APPENDIX. HOLE CHARGE IN AN OXIDE UNDER SIMULTANEOUS CAPTURE AND RECOMBINATION

Conventions. A sheet in the gate oxide contains N identical, independent hole traps per unit area. Each trap is either empty and neutral, or filled with one hole and positively charged. The mean areal density of trapped holes is p. The fluxes Fₕ of holes and Fₑ of electrons are positive numbers of carriers per unit area and time at the sheet, whatever their directions. The cross-section for capture of a hole by an empty trap is σₕ, and that for recombination of an electron with a trapped hole is σᵣ. Both cross-sections stay constant throughout. Thermal emission, electron capture by empty traps and creation of new traps are excluded. The elementary charge q is positive.

PROBLEM A1. The balance of trapped holes

Derive the equation for p(t) when both carriers cross the sheet. Rewrite it with the electron fluence n = ∫Fₑ dt as the independent variable, for a flux ratio y = Fₕ/Fₑ.

Solution. In a short time dt an empty trap captures a hole with probability σₕFₕ dt. A filled trap loses its hole with probability σᵣFₑ dt. Two events at the same trap within dt have a probability of order dt² and drop out of the derivative.

There are N − p empty traps and p filled ones per unit area, so that

dp/dt = σₕFₕ(N − p) − σᵣFₑp.

The first term contains N − p because a filled trap accepts no second hole. The second contains p because recombination needs a trapped hole.

For Fₑ > 0, division by dn/dt = Fₑ gives

dp/dn = yσₕ(N − p) − σᵣp.

The fluxes now enter through their ratio y alone. If the electron flux is zero, n does not advance, and the hole fluence Φ = ∫Fₕ dt takes its place:

dp/dΦ = σₕ(N − p).

PROBLEM A2. Holes alone

The traps are empty at first and receive holes without electrons. Find p(Φ). Then show how two readings of the charge, p₁ at fluence Φ₁ and p₂ at 2Φ₁, determine both σₕ and N.

Solution. The density of empty traps N − p obeys d(N − p)/dΦ = −σₕ(N − p) and starts at N. Hence

p(Φ) = N[1 − exp(−σₕΦ)].

Put u = σₕΦ₁. Since 1 − exp(−2u) = [1 − exp(−u)][1 + exp(−u)], the ratio of the readings is

p₂/p₁ = 1 + exp(−u),

which yields

σₕ = −ln(p₂/p₁ − 1)/Φ₁.

With exp(−u) = p₂/p₁ − 1 inserted into p₁ = N[1 − exp(−u)], the trap density follows:

N = p₁²/(2p₁ − p₂).

For a finite positive u the readings must satisfy p₁ < p₂ < 2p₁. The expression for σₕ contains a ratio of charges alone, so any signal proportional to p can replace p in it.

PROBLEM A3. The steady charge

Both carriers now flow, with constant y > 0. Find the density p∞ at which the trapped charge is steady. Confirm it by following a single trap through its cycle of filling and emptying.

Solution. Setting dp/dn = 0 in the balance of Problem A1 gives

yσₕ(N − p∞) = σᵣp∞,

and therefore

p∞ = N yσₕ/(yσₕ + σᵣ).

The filled fraction is θ = p∞/N = y/(y + σᵣ/σₕ). It equals 1/2 at y = σᵣ/σₕ. Its derivative with respect to y is σₕσᵣ/(yσₕ + σᵣ)², which is positive, so a larger share of holes in the flux raises the steady charge.

For the single trap, measure waiting intervals in electron fluence. While the trap is empty, its probability of capturing a hole in dn is yσₕ dn. The waiting interval is exponentially distributed with mean 1/(yσₕ). While the trap is filled, the mean interval before recombination is likewise 1/σᵣ. The long-run filled fraction is the filled part of a mean cycle:

θ = (1/σᵣ)/[1/σᵣ + 1/(yσₕ)] = yσₕ/(yσₕ + σᵣ).

This agrees with the balance. The steady state is thus one of continuing traffic: per unit electron fluence, σᵣp∞ holes per unit area recombine and the same number are captured.

PROBLEM A4. The approach and the role of the current

Let p = p₀ when the mixed flux begins, and count n from that moment. Find p(n) at constant y. Then determine which features depend on the current, first for a current that varies in time and next for a constant total current density J carried by electrons and holes moving in opposite directions.

Solution. Collecting the terms in p and using the result of Problem A3,

dp/dn = yσₕN − (yσₕ + σᵣ)p = −(yσₕ + σᵣ)(p − p∞).

The deviation p − p∞ decays exponentially:

p(n) = p∞ + (p₀ − p∞) exp(−n/n₀), with n₀ = 1/(yσₕ + σᵣ).

Capture and recombination both shorten n₀, because a larger p lowers the capture term yσₕ(N − p) and raises the recombination term σᵣp, so that yσₕ and σᵣ add in the decay of p − p∞. The same n₀ governs a rise from p₀ < p∞ and a fall from p₀ > p∞.

Nothing in this derivation required Fₑ to be constant. If the current varies while y stays fixed, p(t) follows on inserting n(t) = ∫Fₑ dt. At fixed y and fixed cross-sections, p∞ and n₀ are therefore independent of the current; the current sets how fast the fluence accumulates.

Electrons and holes moving in opposite directions carry electric current in the same direction. Hence J, taken as a magnitude, is

J = q(Fₑ + Fₕ) = q(1 + y)Fₑ.

The time constant is

τ = n₀/Fₑ = q(1 + y)/[J(yσₕ + σᵣ)].

Doubling J at fixed y halves τ and leaves p∞ unchanged.

The kind of fluence must be stated with the constant. The electron fluence constant is n₀, the corresponding hole fluence is yn₀, and the fluence of both carriers together is (1 + y)n₀.

PROBLEM A5. Mixed flux after hole injection

Initially empty traps first receive a hole fluence Φ without electrons. A mixed flux with constant y follows. Decide when the second stage lowers the charge. Also find the error made if the observed fluence constant of that decay is read as 1/σᵣ.

Solution. The second stage starts from the result of Problem A2, p₀ = N[1 − exp(−σₕΦ)]. It lowers the charge if p₀ > p∞, which means

exp(−σₕΦ) < 1 − θ = σᵣ/(yσₕ + σᵣ).

Taking reciprocals reverses the inequality:

exp(σₕΦ) > 1 + yσₕ/σᵣ.

Solved for the flux ratio, the condition is y < y*, where

y* = (σᵣ/σₕ)[exp(σₕΦ) − 1].

For y < y* the charge falls, for y > y* it rises, and for y = y* it stays constant from the start of the second stage. A falling charge is thus compatible with continued hole capture: recombination exceeds capture until their rates meet at p∞.

Reading the decay constant as 1/σᵣ assigns to recombination an apparent cross-section

σₐ = 1/n₀ = yσₕ + σᵣ = σᵣ/(1 − θ).

It is too large by yσₕ. The plateau supplies the correction, since σᵣ = (1 − θ)/n₀. The remaining part gives σₕ = θ/(yn₀).

PROBLEM A6. Substrate hot-hole injection followed by mixed-carrier stress

A model gate oxide is stressed with its gate negative. In stage one, hot holes enter from the substrate and no electrons flow. In stage two, holes from the substrate and electrons from the gate cross the trap sheet together. The charge remains unchanged while the flat-band voltage is read, and trapped holes are the sole cause of its shift. The following data are assigned to the model.

Stage one:
  Shift after a hole fluence Φ₁ = 10¹⁴ cm⁻²: −0.30 V
  Shift after 2Φ₁: −0.41 V

Stage two, begun after 2Φ₁:
  Flux ratio: y = 0.05
  Total current density: J = 10⁻⁶ A/cm²
  Final steady shift: −0.15 V

The sheet lies at an assumed distance d = 8 nm from the gate, in an oxide of assumed relative permittivity εᵣ = 4.

(a) Find σₕ and N.
(b) Find σᵣ, n₀ and τ for stage two.
(c) Predict the shift 100 s after stage two begins, and the effect of doubling J at the same y.
(d) Predict the steady shift if stage two instead uses equal hole and electron fluxes at the original J.

Solution.

(a) At flat band the field in the substrate and between substrate and sheet is zero. The gate then carries the charge −qp per unit area that balances the sheet. Between gate and sheet the field component directed towards the substrate is −qp/(εᵣε₀), where ε₀ is the vacuum permittivity. Integrating it over d gives

ΔV = −qpd/(εᵣε₀).

The shift magnitude |ΔV| is proportional to p, so it can replace p in the formulas of Problem A2. With V₁ and V₂ for the two magnitudes,

σₕ = −ln(V₂/V₁ − 1)/Φ₁ = 1.00 × 10⁻¹⁴ cm².

The magnitude for completely filled traps is

Vₛ = V₁²/(2V₁ − V₂) = 0.474 V,

and the trap density is

N = εᵣε₀Vₛ/(qd) = 1.31 × 10¹² cm⁻².

The assumed d and εᵣ enter N but not σₕ.

(b) The steady filled fraction is the ratio of the final magnitude to Vₛ:

θ = 0.317.

Solving the steady-state result for the recombination cross-section gives

σᵣ = yσₕ(1/θ − 1) = 1.08 × 10⁻¹⁵ cm².

The electron fluence constant follows without a further reading:

n₀ = 1/(yσₕ + σᵣ) = 6.31 × 10¹⁴ cm⁻².

The electron flux is Fₑ = J/[q(1 + y)] = 5.94 × 10¹² cm⁻² s⁻¹, and hence

τ = n₀/Fₑ = 106 s.

During one such interval the sheet receives a further hole fluence yn₀ = 3.16 × 10¹³ cm⁻², although its positive charge falls. The apparent cross-section 1/n₀ is 1.58 × 10⁻¹⁵ cm², which exceeds σᵣ by the factor 1/(1 − θ) = 1.46.

(c) Let Vₐ be the final magnitude in stage two. The exponential approach of Problem A4, expressed in shifts, is

|ΔV(t)| = Vₐ + (V₂ − Vₐ) exp(−t/τ).

At t = 100 s this gives a shift of −0.251 V.

Doubling J at the same y reduces τ to 53.1 s. The same shift is then reached after 50 s, at the same electron fluence. The final shift remains −0.15 V.

(d) The fluence of stage one was 2Φ₁, so the flux ratio that would leave its charge unchanged is

y* = (σᵣ/σₕ)[exp(2σₕΦ₁) − 1] = 0.695.

The original ratio y = 0.05 lies below y*, which accounts for the fall. Equal fluxes, y = 1, lie above it, so the charge rises. The new steady shift is

ΔV = −Vₛσₕ/(σₕ + σᵣ) = −0.428 V.

The fluence constant changes to 1/(σₕ + σᵣ) = 9.00 × 10¹³ cm⁻². At the original J the electron flux is J/(2q), and the time constant is 28.8 s.

The two versions of stage two start from the same charge and carry the same total current density. Their flux ratios alone send the charge in opposite directions: towards p∞ = 4.14 × 10¹¹ cm⁻² for y = 0.05, and towards p∞ = 1.18 × 10¹² cm⁻² for y = 1.

The steady shift magnitude |ΔV| of stage two is plotted against the flux ratio y, with σₕ, σᵣ and Vₛ held at the values found in (a) and (b). The curve crosses the starting magnitude V₂ = 0.41 V at y* = 0.695: to the left of the crossing stage two lowers the charge, and to the right it raises it. The two marked points, for y = 0.05 and y = 1, lie on opposite sides.

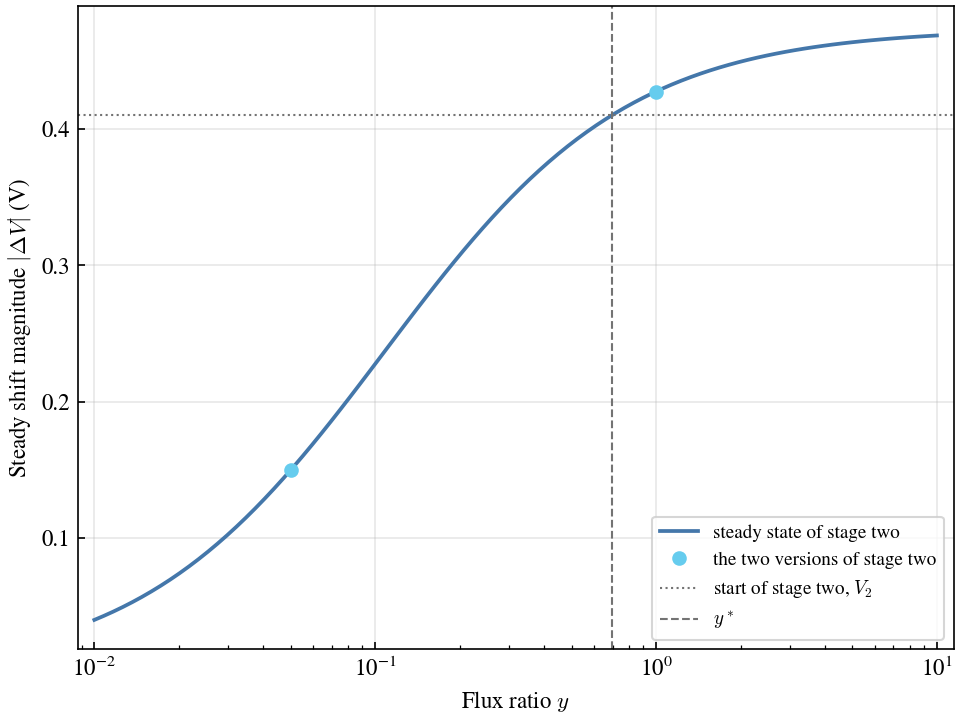

